Rayleigh-Lamb equations of a free plate, their thin-plate limits, and a 10 nm silicon membrane

1. Premises and conventions

I take a plate that fills |z| ≤ h/2 and extends without bound in x and y. It is a homogeneous, isotropic, linear elastic continuum without damping, with density ρ and Lamé constants λ and μ. Both faces are free of traction. The motion depends on x and t as exp(i(kx − ωt)), with k > 0 and ω > 0, and it does not depend on y.

I keep the displacements u_x and u_z and set u_y = 0. This is consistent: without y-dependence, u_y drops out of the equations for u_x and u_z and out of the tractions σ_xz and σ_zz.

The two bulk velocities are

cL² = (λ + 2μ)/ρ,  cT² = μ/ρ.

I also need their squared ratio r = cT²/cL² = μ/(λ + 2μ). Elastic stability requires μ > 0 and a bulk modulus K = λ + 2μ/3 > 0. Then λ + 2μ = K + 4μ/3 > 4μ/3, so 0 < r < 3/4.

2. Two scalar fields

For a time factor exp(−iωt) the equation of motion of the isotropic solid is

−ω² u = cL² ∇(div u) − cT² curl curl u.

I solve it for u itself:

u = −(cL²/ω²) ∇(div u) + (cT²/ω²) curl curl u.

Since curl u points along y here, this has the form u = ∇φ + curl(ψ ŷ), with

φ = −(cL²/ω²) div u,  ψ = (cT²/ω²)(∂u_x/∂z − ∂u_z/∂x).

So the two potentials exist for every solution with ω > 0. In components,

u_x = ∂φ/∂x − ∂ψ/∂z,  u_z = ∂φ/∂z + ∂ψ/∂x.

Taking the divergence and the curl of the equation of motion gives

cL² ∇²φ = −ω²φ,  cT² ∇²ψ = −ω²ψ.

With the factor exp(ikx), and a prime for d/dz, these become

φ″ = −α²φ,  α² = ω²/cL² − k²,
ψ″ = −β²ψ,  β² = ω²/cT² − k².

Either α² or β² may be negative. The root is then imaginary, and cosines and sines turn into hyperbolic functions.

3. Tractions

The shear traction is σ_xz = μ(∂u_x/∂z + ∂u_z/∂x). Inserting the potentials,

σ_xz = μ[2ikφ′ − ψ″ − k²ψ] = μ[2ikφ′ + (β² − k²)ψ].

The normal traction is σ_zz = λ div u + 2μ ∂u_z/∂z. Here div u = ∇²φ = −(k² + α²)φ, so

σ_zz = −[λ(k² + α²) + 2μα²]φ + 2μikψ′.

The square bracket simplifies:

λ(k² + α²) + 2μα² = (λ + 2μ)(k² + α²) − 2μk² = ρω² − 2μk² = μ(β² − k²).

The last step uses ρω² = μ(k² + β²). Hence

σ_zz = μ[−(β² − k²)φ + 2ikψ′].

4. The secular equations

The plate and its boundary conditions are unchanged by z → −z, so I can choose modes of definite parity. I call a mode symmetric if u_x is even and u_z is odd in z, and antisymmetric in the opposite case. The traction components then have definite parity too, so that conditions met at z = h/2 are also met at z = −h/2. I abbreviate a = αh/2 and b = βh/2.

Symmetric modes. Here div u is even and curl u is odd, so φ = A cos αz and ψ = B sin βz. Zero traction at z = h/2 means

−2ikα sin a · A + (β² − k²) sin b · B = 0,
−(β² − k²) cos a · A + 2ikβ cos b · B = 0.

A solution other than A = B = 0 requires a vanishing determinant:

D_S = 4k²αβ sin a cos b + (β² − k²)² cos a sin b = 0.

Antisymmetric modes. Now φ = A sin αz and ψ = B cos βz, and

2ikα cos a · A + (β² − k²) cos b · B = 0,
−(β² − k²) sin a · A − 2ikβ sin b · B = 0,

with the determinant

D_A = 4k²αβ cos a sin b + (β² − k²)² sin a cos b = 0.

Where the divisors do not vanish, I can divide and obtain the Rayleigh-Lamb equations:

tan(βh/2)/tan(αh/2) = −4αβk²/(k² − β²)²  (symmetric),
tan(βh/2)/tan(αh/2) = −(k² − β²)²/(4αβk²)  (antisymmetric).

The exponent +1 of the bracket 4αβk²/(k² − β²)² thus belongs to the symmetric family and −1 to the antisymmetric one.

5. A form without special cases

The determinants have a spurious zero where a sine amplitude function vanishes identically: D_S at β = 0 and D_A at α = 0. I remove it by writing these functions as sin(βz)/β and sin(αz)/α, which tend to z. I also pass to the dimensionless variables

X = ω²/(k²cT²) = c²/cT²,  s = kh/2,  w = s²,

where c = ω/k is the phase velocity. Then α² = k²P and β² = k²Q, with P = rX − 1 and Q = X − 1, and a² = wP, b² = wQ. Pulling out the factors gives D_S = k⁴ b F_S and D_A = k⁴ a F_A, with

F_S = 4P (sin a/a) cos b + (Q − 1)² cos a (sin b/b),
F_A = 4Q (sin b/b) cos a + (Q − 1)² cos b (sin a/a).

The mode conditions are F_S = 0 and F_A = 0.

Two properties of these functions do most of the work below. First, cos a and sin a/a are power series in a² that converge everywhere, and the same holds for b. So F_S and F_A are analytic in X and w. Second, at X = 0 I have P = Q = −1 and a = b, and both functions reduce to (−4 + 4)(sin a/a) cos a = 0. This zero occurs for every w and belongs to ω = 0, which my premises exclude. I therefore divide it out:

F_S = X G_S(X, w),  F_A = X G_A(X, w),

where G_S and G_A are again analytic. The modes are the zeros of G_S and G_A at X > 0.

I define S0 and A0 as the symmetric and the antisymmetric mode of lowest frequency at each k.

6. S0 in the thin plate

At w = 0 all cosines and all ratios sin a/a and sin b/b equal 1, so

F_S(X, 0) = 4P + (Q − 1)² = 4(rX − 1) + (X − 2)² = X[X − 4(1 − r)].

Hence G_S(X, 0) = X − 4(1 − r). It has a single zero, with slope 1. On any bounded interval of X the slope of G_S tends uniformly to 1 as w → 0. For small enough w, G_S therefore increases throughout that interval and has one zero there, close to 4(1 − r). Every other symmetric mode lies above the interval, so this zero is S0. For kh → 0,

c → c_P = 2cT √(1 − cT²/cL²).

I can express this through Young's modulus E = μ(3λ + 2μ)/(λ + μ) and Poisson's ratio ν = λ/[2(λ + μ)]. From these definitions,

E/(1 − ν²) = 4μ(λ + μ)/(λ + 2μ) = 4μ(1 − r).

So c_P² = E/[ρ(1 − ν²)]. The frequency ω = c_P k is linear in k, and in this limit it does not depend on h.

The displacement shows what this modulus means. For small a and b the condition σ_zz = 0 gives βB = (β² − k²)A/(2ik). Then, to leading order,

u_x = ikA − βB = ikAX/2,
u_z = (−α²A + ikβB)z = k²AzX(1 − 2r)/2.

The ratio is u_z/u_x = −ikz(1 − 2r). Since 1 − 2r = λ/(λ + 2μ), this says ∂u_z/∂z = −[λ/(λ + 2μ)] ∂u_x/∂x, which is the condition σ_zz = 0 at every depth. The plate stretches along x and its thickness adjusts freely, while u_y = 0 blocks any strain along y. That is the state with the modulus E/(1 − ν²).

7. A0 in the thin plate

At w = 0 the antisymmetric function is

F_A(X, 0) = 4Q + (Q − 1)² = (Q + 1)² = X².

So G_A(X, 0) = X, and its zero sits at X = 0: the phase velocity of A0 vanishes with kh. To find how, I need the term of first order in w. I use

cos a = 1 − wP/2 + …,  sin a/a = 1 − wP/6 + …,

and the same with Q for b. The coefficient of w in F_A is

F₁(X) = −4Q(Q/6 + P/2) − (Q − 1)²(Q/2 + P/6).

At X = 0, where P = Q = −1, this is −8/3 + 8/3 = 0, as it must be. For the term linear in X, I differentiate with dQ/dX = 1 and dP/dX = r, and evaluate at X = 0:

first part: −(4/3)Q − 2P − 2rQ = 10/3 + 2r,
second part: −2(Q − 1)(Q/2 + P/6) − (Q − 1)²(1/2 + r/6) = −14/3 − 2r/3.

The sum is −(4/3)(1 − r). Dividing F_A by X gives

G_A(X, w) = X − (4/3)(1 − r)w + terms of second order in X and w together.

The derivative of G_A with respect to X is 1 at the origin. The implicit function theorem then gives one zero near the origin,

X = (4/3)(1 − r)w + O(w²).

It is positive. By the slope argument of section 6 it is also the lowest zero. I now restore the units with X = ω²/(k²cT²) and w = k²h²/4:

ω² = k⁴h² cT²(1 − r)/3 = k⁴h² c_P²/12.

With c_P² = E/[ρ(1 − ν²)] this is the flexural law for kh → 0:

ω = k²h √(E/[12ρ(1 − ν²)]).

The displacement needs some care, since its leading terms cancel. The condition σ_xz = 0 gives αA = ik(X/2 − 1)B cos b/cos a. Therefore

u_z = ikB[cos βz + (X/2 − 1)(cos b/cos a) cos αz],
u_x = k²B[(1 − X/2)(cos b/cos a) sin(αz)/α + (X − 1) sin(βz)/β].

Because b² − a² = w(1 − r)X, replacing β by α in these functions changes them by relative amounts of order wX. The first bracket is then X/2 and the second is zX/2, each up to relative corrections of order w. So u_z is uniform across the plate to leading order, and

u_x = −ikz u_z = −z ∂u_z/∂x.

The cross-sections stay perpendicular to the bent mid-plane. Each layer at height z is stretched by an amount proportional to z, with the same modulus E/(1 − ν²) as in S0. The average of z² over the thickness is h²/12, which explains the factor 12.

8. Both modes at large kh

For 0 < X < 1, that is c < cT, both P and Q are negative. I write p = √(1 − rX) and q = √(1 − X), so that α = ikp and β = ikq. Multiplying F_S by sq/(cosh sp cosh sq) and F_A by sp/(cosh sp cosh sq), which are positive factors, I get

g_S = (2 − X)² tanh sq − 4pq tanh sp,
g_A = (2 − X)² tanh sp − 4pq tanh sq.

If s → ∞ at fixed X, both tend to the same function,

R(X) = (2 − X)² − 4√(1 − X) √(1 − rX).

R = 0 is the Rayleigh equation for a wave on the free surface of a half-space. I first show that it has one root in 0 < X < 1. Multiplying R by the positive quantity (2 − X)² + 4pq gives

(2 − X)⁴ − 16(1 − X)(1 − rX) = X f(X),
f(X) = X³ − 8X² + (24 − 16r)X − 16(1 − r).

So R and f have the same sign. Now f(0) = −16(1 − r) < 0 and f(1) = 1 > 0, while f″ = 6X − 16 < 0 on the whole interval. A strictly concave function that starts negative and ends positive crosses zero once. I call the crossing X_R and define the Rayleigh velocity cR = cT √X_R. Below X_R the function R is negative, above it R is positive.

It remains to show that the lowest roots of g_S and g_A go to X_R, and that none gets lost near X = 0. I fix X₁ with X_R < X₁ < 1. On 0 ≤ X ≤ X₁ both p and q are at least √(1 − X₁) > 0. There 1 − tanh sp and 1 − tanh sq, together with their derivatives with respect to X, are bounded by a constant times (1 + s) exp(−2s√(1 − X₁)), which tends to zero. The differences g_S − R and g_A − R vanish at X = 0, where p = q = 1. By the mean value theorem they are then at most X ε(s), with ε(s) → 0. So g_S/X and g_A/X tend to R/X uniformly on this interval.

At X = 0 the limit function R/X has the value f(0)/8 = −2(1 − r), which is negative and not zero. For any small δ > 0 and large enough s, both g_S/X and g_A/X are therefore negative for 0 < X ≤ X_R − δ and positive at X_R + δ. The lowest root of each lies between these two points. Hence

c → cR for S0 and for A0 as kh → ∞.

9. Silicon membrane, 10 nm thick, in Brillouin scattering

The derivation needs an isotropic solid, while silicon is cubic. I replace the crystal by an isotropic model whose stiffness is the average of the cubic tensor over all orientations. The sums C_iijj and C_ijij over repeated indices do not change under rotation, so the average keeps them:

9λ + 6μ = 3C11 + 6C12,  3λ + 12μ = 3C11 + 6C44.

With K = λ + 2μ/3 this gives K = (C11 + 2C12)/3 and μ = (C11 − C12 + 3C44)/5. The compiled values are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018). For the density I use an assumed ρ = 2300 kg/m³. The frequencies below are those of this model plate.

The averages are K = 97.8 GPa and μ = 68.0 GPa, so that

cL = 9050 m/s, cT = 5440 m/s, r = 0.361, ν = 0.218.

The S0 velocity in the thin limit is c_P = 8700 m/s. The common limit at large kh is cR = 4970 m/s.

Next I need the wavevector. Light of vacuum wavelength Λ = 532 nm arrives at θ = 45° from the normal, and I collect the light scattered straight back. I treat the two wavelengths as equal. Translation symmetry along the plate conserves the in-plane wavevector, which changes from (2π/Λ) sin θ to the opposite value. The phonon takes up the difference:

k = (4π/Λ) sin θ = 16.7 μm⁻¹.

No refractive index enters, since the in-plane component is the same inside and outside the plate. With h = 10 nm this gives kh = 0.167.

The S0 and A0 curves merge at the Rayleigh velocity cR when kh is large. They show the phase velocity c = ω/k from F_S = 0 and F_A = 0 against kh, with cT = 5440 m/s and r = 0.361 held fixed. At the kh of the membrane, marked by the vertical line, S0 still lies close to c_P, while A0 is far below cR.

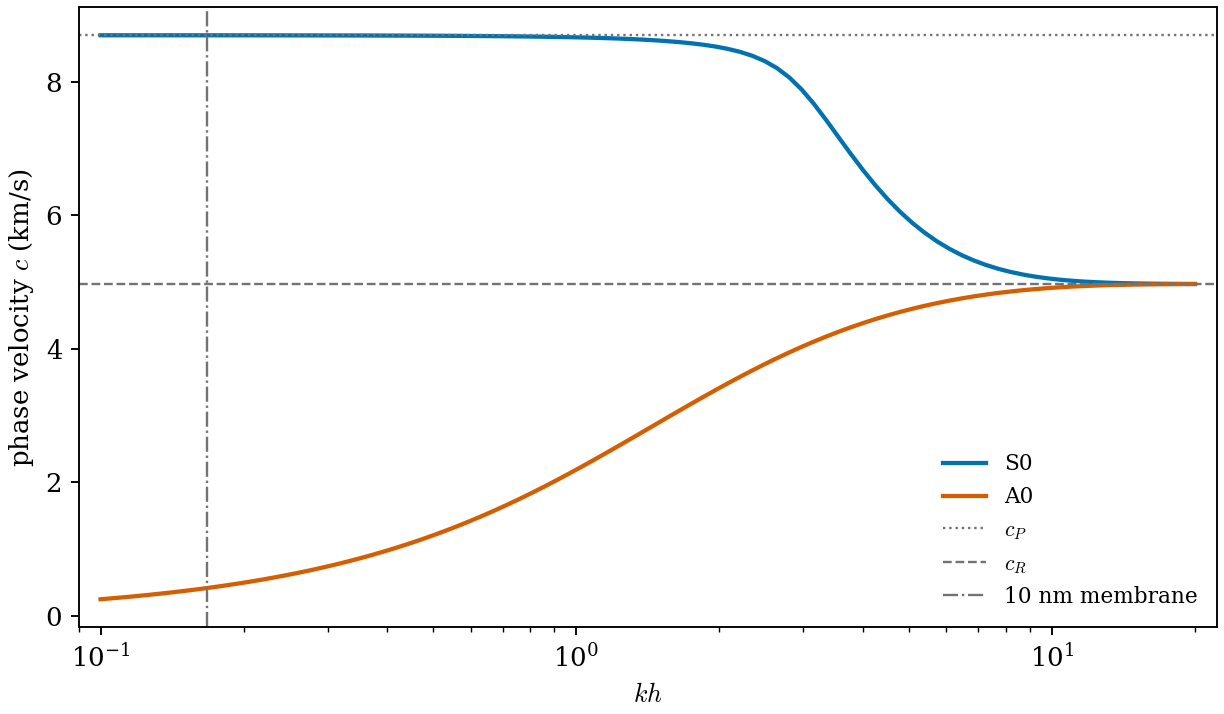

The thin-plate formulas give the frequency shifts ω/2π of the scattered light:

S0: c_P k/2π = 23.1 GHz,
A0: k²h c_P/(2π√12) = 1.11 GHz.

As a check I solve F_S = 0 and F_A = 0 numerically at the same k, without expanding in kh:

S0: 23.12 GHz,
A0: 1.110 GHz.

For S0 the thin-plate value agrees with the full root to within one part in a thousand, and for A0 to within 1 percent. In this geometry the S0 mode of the model membrane corresponds to a shift of 23.1 GHz and the A0 mode to one of 1.11 GHz.